# Flare at the centre of a dark disk: notes in the margin

**The result.** A mirror has the two-dimensional roughness spectrum $S(f)=K/f^{n}$ with $n>2$. A dark disk of radius $R$ lies in an unbounded bright field of intensity 1. To first order in the spectrum, roughness puts at the centre of the disk the intensity

$$F=\left(\frac{4\pi}{\lambda}\right)^{2}\frac{2\pi K}{n-2}\left(\frac{R}{\lambda z}\right)^{2-n}.$$

## Comments on the symbols

**On "spectrum".** The surface height $h(\mathbf x)$ has zero mean, and $\mathbf f$ counts cycles per length. The spectrum covers the whole frequency plane, so $\langle h^2\rangle=\int S\,d^2f$. Hence $S$ has the dimension length$^4$, and $K$ has the dimension length$^{4-n}$.

**On "cycles per length".** Suppose a spectrum is given in $\kappa=2\pi f$, with $\langle h^2\rangle=\int S_\kappa\,d^2\kappa$. Equal variance in equal cells requires $S_\kappa=S/(2\pi)^2$, so

$$S_\kappa=\frac{(2\pi)^{n-2}K}{\kappa^{n}}.$$

The constant read from such a plot must be divided by $(2\pi)^{n-2}$ before it enters $F$.

**On "two-dimensional".** A straight line profile has the two-sided spectrum obtained by integrating over the other frequency:

$$S_1(f_x)=\int_{-\infty}^{\infty}\frac{K\,df_y}{(f_x^2+f_y^2)^{n/2}}=K\sqrt\pi\,\frac{\Gamma\!\left(\frac{n-1}{2}\right)}{\Gamma\!\left(\frac n2\right)}\,|f_x|^{1-n}.$$

A profile therefore falls with an exponent smaller by one. Its prefactor must be converted to $K$ as well.

**On "$4\pi/\lambda$".** Light arrives at normal incidence, and every layer of the multilayer follows the same height $h$. A raised spot shortens the path by $h$ on the way in and by $h$ on the way out. The phase therefore has the magnitude $\phi=4\pi h/\lambda$. Its overall sign does not affect $F$, which is linear in the spectrum of $\phi$.

**On "effective pupil distance".** The mirror is conjugate to the pupil, and its illuminated footprint has radius $a$. Under the sine condition, a ray from position $x$ on the footprint reaches the image with direction sine $\mathrm{NA}\,x/a$, where NA is the image-side numerical aperture. To move the image point by $\Delta$, the pupil needs the phase $2\pi(\mathrm{NA}\,x/a)\Delta/\lambda$. A surface frequency $f$ supplies the phase $2\pi fx$. Equating the two gives

$$\Delta=\lambda z f,\qquad z=\frac{a}{\mathrm{NA}}.$$

Thus $z$ is defined by the footprint and the aperture. The radius $R$ is measured in the image plane. The threshold frequency, whose ghost is displaced by exactly one disk radius, is

$$f_R=\frac{R}{\lambda z}.$$

**On "flare".** The object points add in intensity, and $F$ counts light moved by roughness. The diffraction core of the smooth mirror is treated as a point. A comment near the end computes the separate contribution of a hard pupil edge.

## First derivation: counting displaced images

**Step 1: one sinusoid.** Take $h=A\cos(2\pi\mathbf f\cdot\mathbf x+\psi)$ and set $\beta=4\pi A/\lambda$. The Jacobi–Anger expansion of the reflected factor is

$$e^{i\beta\cos(2\pi\mathbf f\cdot\mathbf x+\psi)}=\sum_{m=-\infty}^{\infty}i^mJ_m(\beta)\,e^{im(2\pi\mathbf f\cdot\mathbf x+\psi)}.$$

Order $m$ is a copy of the image displaced by $m\lambda z\mathbf f$, and it carries the power fraction $J_m^2(\beta)$. Since $J_1(\beta)=\beta/2+O(\beta^3)$, each of the two first orders carries $\beta^2/4$ to leading order.

**Step 2: from amplitude to spectrum.** Divide the frequency plane into cells of area $\delta^2f$. A real sinusoid occupies two cells, at $\mathbf f$ and $-\mathbf f$. Its mean square is $A^2/2$, so

$$\frac{A^2}{2}=2S(f)\,\delta^2f .$$

The power in one first order is then

$$\frac{\beta^2}{4}=\left(\frac{4\pi}{\lambda}\right)^2\frac{A^2}{4}=\left(\frac{4\pi}{\lambda}\right)^2S(f)\,\delta^2f .$$

The factor 2 for the pair of cells cancels here. Each cell of the full plane has one displaced image, and no further factor 2 belongs in the sum.

**Step 3: many sinusoids.** The surface is a sum of sinusoids with independent random phases $\psi_j$, and the total phase variance $\sum_j\beta_j^2/2$ is small. The reflected factor is the product of the single expansions. A term with one index equal to $\pm1$ and all others zero has the power

$$J_1^2(\beta_j)\prod_{k\ne j}J_0^2(\beta_k)=\frac{\beta_j^2}{4}+\text{terms with more powers of the spectrum}.$$

Averaging over the phases removes the cross products between terms with different sets of indexes. Terms with two or more nonzero indexes, or with an index of magnitude above 1, carry at least two powers of the spectrum. They drop out at first order.

**Step 4: why the bright level stays 1.** The reflected factor has modulus 1, so the powers of all orders add to 1. In a uniform unbounded field, every displaced copy is again the same uniform field. The light that leaves a bright point is thus replaced by light from other points. No separate correction for scattering loss enters the normalisation.

**Step 5: which copies light the centre.** The copy displaced by $\lambda z\mathbf f$ brings to the centre the light of the point at $-\lambda z\mathbf f$. That point is dark for $\lambda zf<R$ and bright for $\lambda zf>R$. The centre therefore collects the cells with $f>f_R$:

$$F=\left(\frac{4\pi}{\lambda}\right)^2\int_{f_R}^{\infty}\frac{K}{f^n}\,2\pi f\,df .$$

**Step 6: the integral.** For $n>2$ the upper end contributes zero, and

$$\int_{f_R}^{\infty}f^{1-n}\,df=\frac{f_R^{2-n}}{n-2}.$$

This gives the stated result.

**The halo behind the sum.** Changing variables from $\mathbf f$ to $\mathbf r=\lambda z\mathbf f$ turns the power per cell into a power per image area:

$$p(r)=\left(\frac{4\pi}{\lambda}\right)^2\frac{S(r/\lambda z)}{(\lambda z)^2}=\left(\frac{4\pi}{\lambda}\right)^2K(\lambda z)^{n-2}r^{-n}.$$

The divisor $(\lambda z)^2$ is the Jacobian. Integrating $p$ over $r>R$ returns $F$.

## Second derivation: correlating the phase with itself

This route adds no displaced images. It finds the mean transfer function from phase differences across the mirror, then computes how much of a point's light stays inside radius $R$.

**Step 1: the transfer function is a shear average.** Let $P(\mathbf x)$ be 1 on the footprint and 0 elsewhere. A point source gives the image field

$$u(\mathbf r)\propto\int P(\mathbf x)\,e^{i\phi(\mathbf x)}e^{-2\pi i\mathbf x\cdot\mathbf r/(\lambda z)}\,d^2x .$$

The Fourier transform of $|u|^2$ at image frequency $\mathbf q$ pairs points of the footprint separated by $s=\lambda zq$. With the smooth-mirror transfer function set to 1, which is the point-core premise, the mean transfer function is

$$M(q)=\left\langle e^{i[\phi(\mathbf x+\mathbf s)-\phi(\mathbf x)]}\right\rangle=e^{-D(s)/2}.$$

The last equality holds for Gaussian phase differences of zero mean and variance $D(s)$.

**Step 2: the structure function.** Its definition and the spectrum give

$$D(s)=2\left(\frac{4\pi}{\lambda}\right)^2\int\frac{K}{f^n}\left[1-\cos(2\pi\mathbf f\cdot\mathbf s)\right]d^2f .$$

Write $\mu=n-2$. The angular integral replaces the cosine by $J_0(2\pi fs)$, and the substitution $u=2\pi fs$ leaves

$$D(s)=4\pi K\left(\frac{4\pi}{\lambda}\right)^2(2\pi s)^{\mu}\,C_\mu,\qquad C_\mu=\int_0^\infty\frac{1-J_0(u)}{u^{1+\mu}}\,du .$$

Near $u=0$ the numerator behaves as $u^2/4$, so the integral converges for $0<\mu<2$. The phase differences have finite variance even though $\int S\,d^2f$ diverges at low frequency.

**Step 3: the constant $C_\mu$.** Integrate by parts with $J_0'=-J_1$; both boundary terms vanish. Then use Weber's integral

$$\int_0^\infty u^pJ_\nu(u)\,du=2^p\,\frac{\Gamma\!\left(\frac{1+\nu+p}{2}\right)}{\Gamma\!\left(\frac{1+\nu-p}{2}\right)},\qquad -1-\nu<p<\tfrac12 .$$

With $\nu=1$ and $p=-\mu$,

$$C_\mu=\frac1\mu\int_0^\infty u^{-\mu}J_1(u)\,du=\frac{2^{-\mu}}{\mu}\,\frac{\Gamma(1-\mu/2)}{\Gamma(1+\mu/2)} .$$

**Step 4: the light outside the disk.** By symmetry, the centre receives from the bright region the fraction that a point sends beyond $R$. The Fourier transform of a uniform disk is $RJ_1(2\pi Rq)/q$. By Parseval's theorem,

$$F=1-\int_0^\infty M(q)\,\frac{RJ_1(2\pi Rq)}{q}\,2\pi q\,dq=1-\int_0^\infty J_1(t)\,e^{-\varepsilon t^\mu}\,dt ,$$

where $t=2\pi Rq$. Since $2\pi s=2\pi\lambda zq=t/f_R$, half the structure function is $\varepsilon t^\mu$ with

$$\varepsilon=2\pi K\left(\frac{4\pi}{\lambda}\right)^2f_R^{-\mu}\,C_\mu .$$

**Step 5: why the exponential is not expanded at once.** Replacing $e^{-\varepsilon t^\mu}$ by $1-\varepsilon t^\mu$ leaves the integral of $t^\mu J_1(t)$, which diverges for $\mu\geq\tfrac12$. One integration by parts comes first:

$$F=\varepsilon\mu\int_0^\infty J_0(t)\,t^{\mu-1}e^{-\varepsilon t^\mu}\,dt .$$

The boundary term at $t=0$ has cancelled the leading 1. For $0<\mu<\tfrac32$ the integral converges at $\varepsilon=0$ too. The exponential is monotonic in $t$ and bounded by 1, so Abel's test makes the convergence uniform in $\varepsilon\geq0$. The limit $\varepsilon\to0$ may then be taken inside the integral.

**Step 6: the gamma functions cancel.** Weber's integral with $\nu=0$ and $p=\mu-1$ gives, to first order,

$$F=\varepsilon\mu\,2^{\mu-1}\frac{\Gamma(\mu/2)}{\Gamma(1-\mu/2)} .$$

Insert $\varepsilon$ and $C_\mu$. The powers of 2 leave $\tfrac12$, the factors $\Gamma(1-\mu/2)$ cancel, and $\Gamma(1+\mu/2)=(\mu/2)\Gamma(\mu/2)$. Hence

$$\mu C_\mu\,2^{\mu-1}\frac{\Gamma(\mu/2)}{\Gamma(1-\mu/2)}=\frac{\Gamma(\mu/2)}{2\,\Gamma(1+\mu/2)}=\frac1\mu ,$$

$$F=\left(\frac{4\pi}{\lambda}\right)^2\frac{2\pi K}{\mu}\,f_R^{-\mu}.$$

With $\mu=n-2$ and $f_R=R/(\lambda z)$, this is the stated result.

## What each route assumes

**Shared premises.** Both routes use:

- a conformal multilayer at normal incidence, with a pure phase error;
- a mirror conjugate to the pupil, with $\Delta=\lambda zf$ for every contributing frequency;
- an isotropic, statistically homogeneous surface;
- object points that add in intensity, and an unbounded bright field;
- a point-like diffraction core, with no scattered light blocked.

**The first route alone.** It assumes independent random phases of the sinusoids and a small total phase variance. The power law must hold for $f\geq f_R$. Below $f_R$ the spectrum may have another form, and it must depart from $K/f^n$ near $f=0$, because $\int f^{1-n}df$ diverges there. The route covers every $n>2$.

**The second route alone.** It assumes Gaussian phase differences and the power law at all frequencies. The total phase variance may be infinite; the small parameter is $\varepsilon$. As written, the route covers $2<n<\tfrac72$, the range in which the last Weber integral converges.

## Comments on use at 6.7 nm

**What "weak" means for $n=3$.** Here $C_1=1$, so $\varepsilon$ equals the first-order flare. The integral in the second route closes:

$$F_{\rm full}=1-\int_0^\infty J_1(t)e^{-\varepsilon t}\,dt=\frac{\varepsilon}{\sqrt{1+\varepsilon^2}}=\frac{w}{\sqrt{R^2+w^2}},\qquad w=\varepsilon R=\frac{32\pi^3Kz}{\lambda}.$$

The length $w$ does not contain $R$. The first-order law is the limit $R\gg w$, and its leading relative excess over $F_{\rm full}$ is $\varepsilon^2/2$.

**A model mirror.** Assume a footprint radius of 100 mm, a numerical aperture of 0.33, an exponent $n=$ 3 and $K=$ 2 × 10⁻⁴ nm²/mm. These are parameters of a model, and the values below belong to it. They give $z=$ 303 mm. For $R=$ 1000 nm at 6.7 nm, the threshold frequency is 0.493 mm⁻¹ and the flare is 0.898 %. The length $w$ is 8.98 nm, and $\varepsilon^2/2$ is 4.0 × 10⁻⁵.

**The same surface at two wavelengths.** "Same surface" means the same $K$ and $n$; the footprint and aperture also stay fixed. The wavelength enters twice, through the phase and through $f_R$:

$$F\propto\lambda^{-2}\,\lambda^{n-2}=\lambda^{n-4}\qquad(R,z\text{ fixed}).$$

| Disk radius | $F$ at 6.7 nm (%) | $F$ at 13.5 nm (%) |
|---|---|---|
| $R$ = 1000 nm | 0.898 | 0.445 |
| $2R$ | 0.449 | 0.223 |
| $4R$ | 0.224 | 0.111 |

Going from 13.5 nm to 6.7 nm multiplies the model's flare by 2.01. Scaling by $\lambda^{-2}$ alone would give 4.06. The difference arises because a shorter wavelength raises $f_R$, so part of the roughness that lit the centre now scatters within the dark disk.

**When the disk shrinks with the wavelength.** If $R/\lambda$ and $z$ stay fixed, $f_R$ stays fixed. Then the factor $\lambda^{-2}$ is the whole change, and the flare does grow by 4.06.

A disk of fixed radius gains less flare toward short wavelengths than a disk that shrinks in proportion to $\lambda$. The figure plots $F$ for both, with the model's $K$, $z$ and $n=$ 3 held fixed and both disks having $R=$ 1000 nm at 13.5 nm. The curves start together there and separate steadily, reaching 0.898 % and 1.81 % at 6.7 nm.

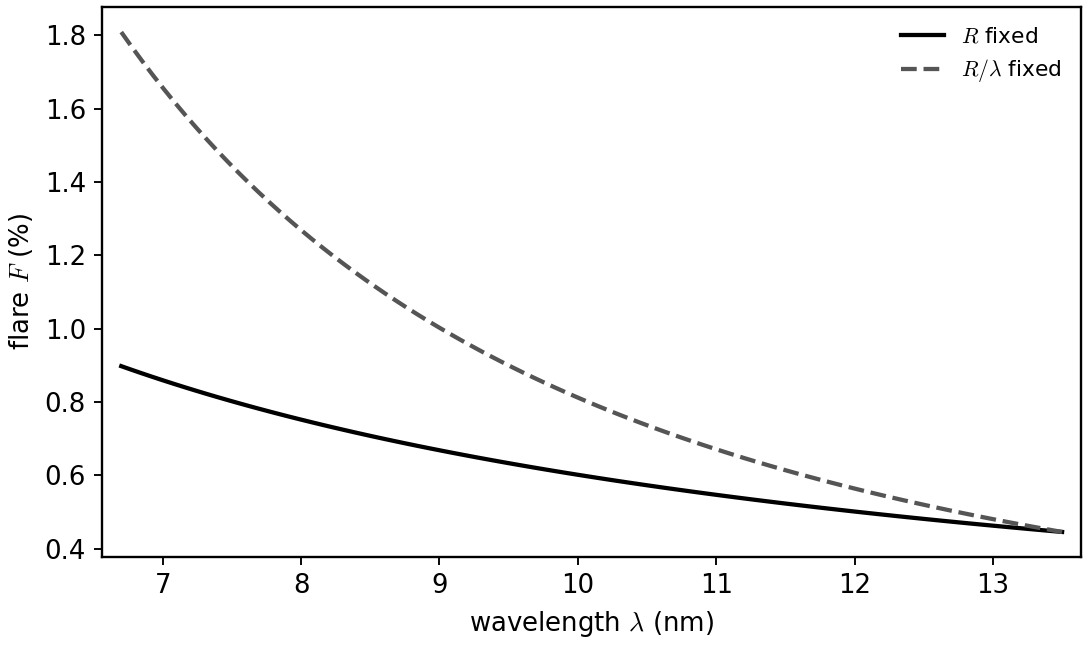

**Flare as a band-limited roughness.** The variance of the heights with $f>f_R$ is

$$\sigma_R^2=\frac{2\pi K}{n-2}f_R^{2-n},\qquad F=\left(\frac{4\pi\sigma_R}{\lambda}\right)^2 .$$

For the model disk at 6.7 nm, $\sigma_R$ is 0.0505 nm. At 13.5 nm the same disk gives 0.0717 nm, since its band starts at a lower frequency. A single roughness value with a fixed band therefore does not give the flare at both wavelengths.

**How far away the light comes from.** The part of $F$ that originates beyond radius $mR$, with $m\geq1$, is the fraction $m^{2-n}$. For $n=3$, half of the flare comes from beyond $2R$. If the bright field ends at radius $mR$, the result must be multiplied by $1-m^{2-n}$.

**Several mirrors.** Let mirror $i$ have its own $K_i$, $n_i$ and $z_i$, with surfaces statistically independent of one another. Their phase factors multiply, and a first-order displaced image uses one sinusoid on one mirror. To first order the flares add:

$$F=\sum_i\left(\frac{4\pi}{\lambda}\right)^2\frac{2\pi K_i}{n_i-2}\left(\frac{R}{\lambda z_i}\right)^{2-n_i}.$$

**The pupil edge, kept apart.** A smooth mirror with a hard circular pupil also sends light beyond $R$. With $v=2\pi R\,\mathrm{NA}/\lambda$, integrating the Airy pattern gives

$$F_{\rm edge}=2\int_v^\infty\frac{J_1^2(v')}{v'}\,dv'=J_0^2(v)+J_1^2(v),$$

because the derivative of the right side is $-2J_1^2(v)/v$ and the right side vanishes at infinity. For the model disk at 6.7 nm this is 0.206 %, below the roughness flare. It does not contain $K$, so it must not be fitted as roughness.